\section*{Why does water set a sharp limit on converting an oxide into a disulfide?}

\textbf{Question.} I want to convert an SnO$_2$ film, 10 nm thick, into SnS$_2$ with H$_2$S at 700 K. For the general reaction
\begin{equation}
\mathrm{MO}_z+2\,\mathrm{H_2S}+(z-2)\,\mathrm{H_2}=\mathrm{MS_2}+z\,\mathrm{H_2O}
\label{eq:reaction}
\end{equation}
between pure solids, sulfidation is supposed to require
\begin{equation}
Q\equiv\frac{p_{\mathrm{H_2O}}^{\,z}}{p_{\mathrm{H_2S}}^{\,2}\,p_{\mathrm{H_2}}^{\,z-2}}<K ,
\label{eq:limit}
\end{equation}
where the $p_i$ are partial pressures and $K$ is the equilibrium constant. How can a sharp inequality come out of Boltzmann weights, which give every state a nonzero probability? What is the smallest model that yields it in closed form, and how much water does that model allow in my gas?

\bigskip
\textbf{Answer.} One formula unit with two states already has its midpoint at $Q=K$. A chain of $N$ such units that convert in a fixed order turns the midpoint into a step, and its partition function is a geometric series.

\subsection*{The model}

Take the following premises, with $k$ Boltzmann's constant and $T$ the temperature.
\begin{enumerate}
\item The film has $N$ formula units, each either oxide (ox) or sulfide (su). A unit has the free energy $g_j=E_j-kT\ln q_j$, where $E_j$ is its ground-state energy and $q_j$ its vibrational partition function counted from that state.
\item The solids do not mix. In state $n=0,1,\dots,N$ the first $n$ units are sulfide and the rest oxide, so each $n$ has one configuration. Surface, interface, strain and pressure--volume terms of the solids are set to zero.
\item The gas is an ideal reservoir at fixed partial pressures, and the film is in equilibrium with it through reaction \eqref{eq:reaction}.
\end{enumerate}
A gas molecule of mass $m_i$, ground-state energy $E_i$ and internal partition function $q_i$ has the chemical potential
\begin{equation}
\mu_i=E_i+kT\ln\frac{p_i}{kT\,\zeta_i},\qquad
\zeta_i=\left(\frac{m_ikT}{2\pi\hbar^2}\right)^{3/2}q_i .
\end{equation}
Converting one unit changes the free energy of film plus reservoir by
\begin{equation}
\Delta g=g_{\mathrm{su}}-g_{\mathrm{ox}}+z\mu_{\mathrm{H_2O}}-2\mu_{\mathrm{H_2S}}-(z-2)\mu_{\mathrm{H_2}}
=kT\ln\frac{Q}{K},
\label{eq:dg}
\end{equation}
with
\begin{equation}
K=e^{-\Delta E/kT}\,\frac{q_{\mathrm{su}}}{q_{\mathrm{ox}}}\,
\frac{\zeta_{\mathrm{H_2O}}^{\,z}}{\zeta_{\mathrm{H_2S}}^{\,2}\,\zeta_{\mathrm{H_2}}^{\,z-2}} .
\label{eq:K}
\end{equation}
Here $\Delta E$ is the ground-state energy of the products minus that of the reactants, zero-point energies included. The factors $kT$ beside the pressures cancel because the reaction conserves the number of gas molecules. For the same reason $Q$ and $K$ are pure numbers, and multiplying all partial pressures by a common factor leaves $Q$ unchanged.

Define $s=\ln(K/Q)$. State $n$ then has the Boltzmann weight $e^{-n\Delta g/kT}=e^{ns}$.

\subsection*{One unit}

For $N=1$ the two weights are $1$ and $K/Q$, so the probability of sulfide is
\begin{equation}
f_1=\frac{K}{K+Q}.
\label{eq:one}
\end{equation}
Sulfide is the more probable state when $Q<K$, but the crossover is smooth. If $N$ units converted independently, state $n$ would have the weight $\binom{N}{n}e^{ns}$ and the mean sulfide fraction would still be \eqref{eq:one}. Size alone therefore does not produce a step.

\subsection*{A chain of \texorpdfstring{$N$}{N} units}

Premise 2 removes the binomial factor, that is, the entropy of mixing. The partition function becomes
\begin{equation}
\Xi=\sum_{n=0}^{N}e^{ns}=e^{Ns/2}\,\frac{\sinh[(N+1)s/2]}{\sinh(s/2)},
\end{equation}
and the mean sulfide fraction is
\begin{equation}
f_N=\frac{\langle n\rangle}{N}=\frac1N\frac{d\ln\Xi}{ds}
=\frac12+\frac{1}{2N}\left[(N+1)\coth\frac{(N+1)s}{2}-\coth\frac{s}{2}\right].
\label{eq:f}
\end{equation}
The bracket is odd in $s$ and tends to zero at $s=0$. The slope $df_N/ds$ is the variance of $n$ divided by $N$, which is positive. Hence, for every $N$, more than half of the film is sulfide on average if and only if $Q<K$.

At $Q=K$ all $N+1$ states are equally probable. The variance is then $N(N+2)/12$, so
\begin{equation}
\left.\frac{df_N}{ds}\right|_{s=0}=\frac{N+2}{12}.
\label{eq:slope}
\end{equation}
On the wet side, $Q>K$, equation \eqref{eq:f} can be rearranged to
\begin{equation}
\langle n\rangle=\frac{1}{Q/K-1}-\frac{N+1}{(Q/K)^{N+1}-1}<\frac{K}{Q-K}.
\label{eq:bound}
\end{equation}
Sulfide states do keep a nonzero probability, but the mean number of converted units stays below a bound that does not grow with the film. For $N\to\infty$ at fixed $s\neq0$, equation \eqref{eq:f} gives
\begin{equation}
f_N\longrightarrow
\begin{cases}
1, & Q<K,\\
0, & Q>K,
\end{cases}
\end{equation}
which is condition \eqref{eq:limit}.

\subsection*{Numbers for the dioxide film}

For $z=2$ hydrogen drops out and $Q=r^2$, so the limit reads
\begin{equation}
r\equiv\frac{p_{\mathrm{H_2O}}}{p_{\mathrm{H_2S}}}<r_*=K^{1/2}.
\label{eq:ratio}
\end{equation}
Give each three-atom formula unit nine harmonic modes with one Einstein temperature $\theta_j$, so that $q_j=(1-e^{-\theta_j/T})^{-9}$. With $\rho=q_{\mathrm{H_2O}}/q_{\mathrm{H_2S}}$, equation \eqref{eq:K} becomes
\begin{equation}
K=e^{-\Delta E/kT}
\left(\frac{1-e^{-\theta_{\mathrm{ox}}/T}}{1-e^{-\theta_{\mathrm{su}}/T}}\right)^{9}
\left(\frac{m_{\mathrm{H_2O}}}{m_{\mathrm{H_2S}}}\right)^{3}\rho^2 .
\label{eq:Kmodel}
\end{equation}
Take molecular masses of 18 amu and 34 amu. Assume the model parameters $\Delta E=-0.2$ eV, $\theta_{\mathrm{ox}}=600$ K, $\theta_{\mathrm{su}}=350$ K and $\rho=0.4$. At 700 K the four factors in \eqref{eq:Kmodel} are, in order, 27.5, 30.7, 0.148 and 0.160, giving
\begin{equation}
K=20.1,\qquad r_*=4.48.
\end{equation}
These values belong to the model and are not data for SnO$_2$ and SnS$_2$. Raising $\Delta E$ by 0.1 eV divides $r_*$ by 2.29.

To count the units, use the compiled room-temperature lattice constants of rutile SnO$_2$, $a=4.73735$ \AA{} and $c=3.1864$ \AA{} (Hiroi 2015), with two formula units per cell. A film of room-temperature thickness $d=10$ nm holds $2d/(a^2c)=280$ units per nm$^2$. A square patch of side 10 nm, treated as one chain, has $N=27967$. Equation \eqref{eq:f} with $s=-2\ln(r/r_*)$ gives these sulfide fractions:

\begin{center}
\begin{tabular}{ccccc}
\hline
$r/r_*$ & $r$ & $N=1$ & $N=10$ & $N=27967$\\
\hline
0.5 & 2.24 & 0.80000 & 0.96667 & 0.99999\\
0.99 & 4.43 & 0.50502 & 0.52008 & 0.99824\\
1.01 & 4.52 & 0.49502 & 0.48012 & 0.00178\\
2 & 8.96 & 0.20000 & 0.03333 & 0.00001\\
\hline
\end{tabular}
\end{center}

The three columns of fractions depend on $r/r_*$ and $N$, and not separately on the assumed parameters. Define the relative width of the step as $|df_N/d\ln r|^{-1}$ at $r_*$. By \eqref{eq:slope} it equals $6/(N+2)$, or 0.0215\,\% for the patch.

How does the smooth crossover become a sharp limit as the chain grows? The plot shows the sulfide fraction \eqref{eq:f} against $r/r_*$ for $N=1$, $N=10$ and the patch with $N=27967$. All three curves pass through $1/2$ at $r=r_*$, but a single unit changes gradually over the whole range, ten units switch more steeply, and the patch drops from sulfide to oxide in a step too narrow to resolve on this scale.

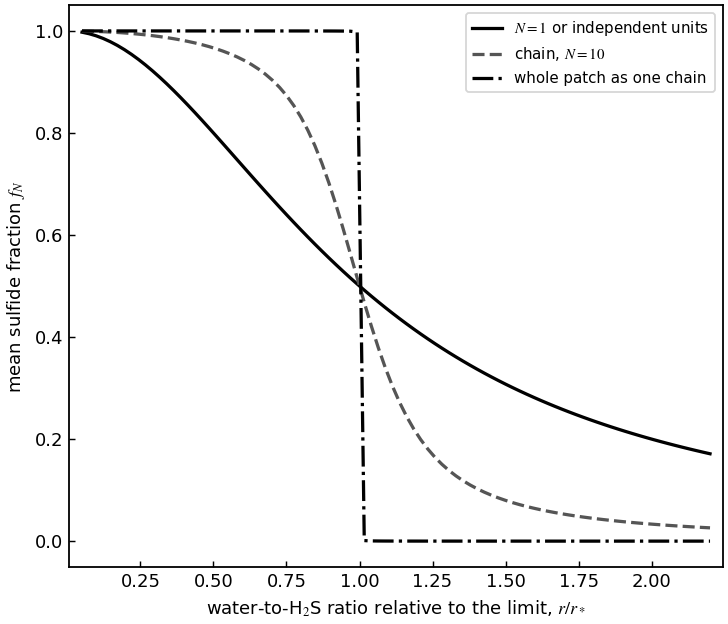

\subsection*{The water made by the reaction counts too}

Replace the reservoir by a closed vessel that starts with $A$ molecules of H$_2$S and no water, with \eqref{eq:reaction} as the sole reaction and $z=2$. State $n$ has $2n$ water molecules and $A-2n$ of H$_2$S. Its weight is $w_n\propto K^n/[(2n)!\,(A-2n)!]$, so
\begin{equation}
\frac{w_{n+1}}{w_n}=K\,\frac{(A-2n)(A-2n-1)}{(2n+1)(2n+2)} .
\end{equation}
For large numbers of both molecules this ratio tends to $K/r^2$. If oxide remains, the weight therefore peaks at $r=r_*$, where the consumed fraction of the H$_2$S is
\begin{equation}
\eta=\frac{2n}{A}=\frac{r_*}{1+r_*}=0.818.
\end{equation}
Converting the whole film requires $A\ge 2N/\eta$. In the model that is 684 molecules per nm$^2$ of film, against the 559 that stoichiometry demands.

\subsection*{Comparison with the general statement}

For ideal gases and pure solids of unit activity, thermodynamics gives the molar reaction Gibbs energy $\Delta_rG=RT\ln(Q/K)$, with $R$ the gas constant. This is \eqref{eq:dg} multiplied by Avogadro's number. At fixed partial pressures the Gibbs energy is linear in the converted amount, so its minimum lies at pure sulfide for $Q<K$ and at pure oxide for $Q>K$. At $Q=K$ the two solids coexist in any proportion, which corresponds to the equal weights of the chain. The Einstein modes enter the value of $K$ but not the derivation of the step.

Once other solids are admitted, \eqref{eq:limit} remains necessary, because for $Q>K$ the oxide lies below the disulfide in free energy whatever else can form. It is no longer sufficient. The free-energy change of $\mathrm{MS_2}+\mathrm{H_2}=\mathrm{MS}+\mathrm{H_2S}$ contains the term $kT\ln(p_{\mathrm{H_2S}}/p_{\mathrm{H_2}})$. For $z=2$, raising $p_{\mathrm{H_2}}$ can make this change negative while leaving $Q$ fixed. A disulfide that is stable against both the oxide and a monosulfide thus needs $p_{\mathrm{H_2O}}/p_{\mathrm{H_2S}}<K^{1/2}$ together with a lower bound on $p_{\mathrm{H_2S}}/p_{\mathrm{H_2}}$.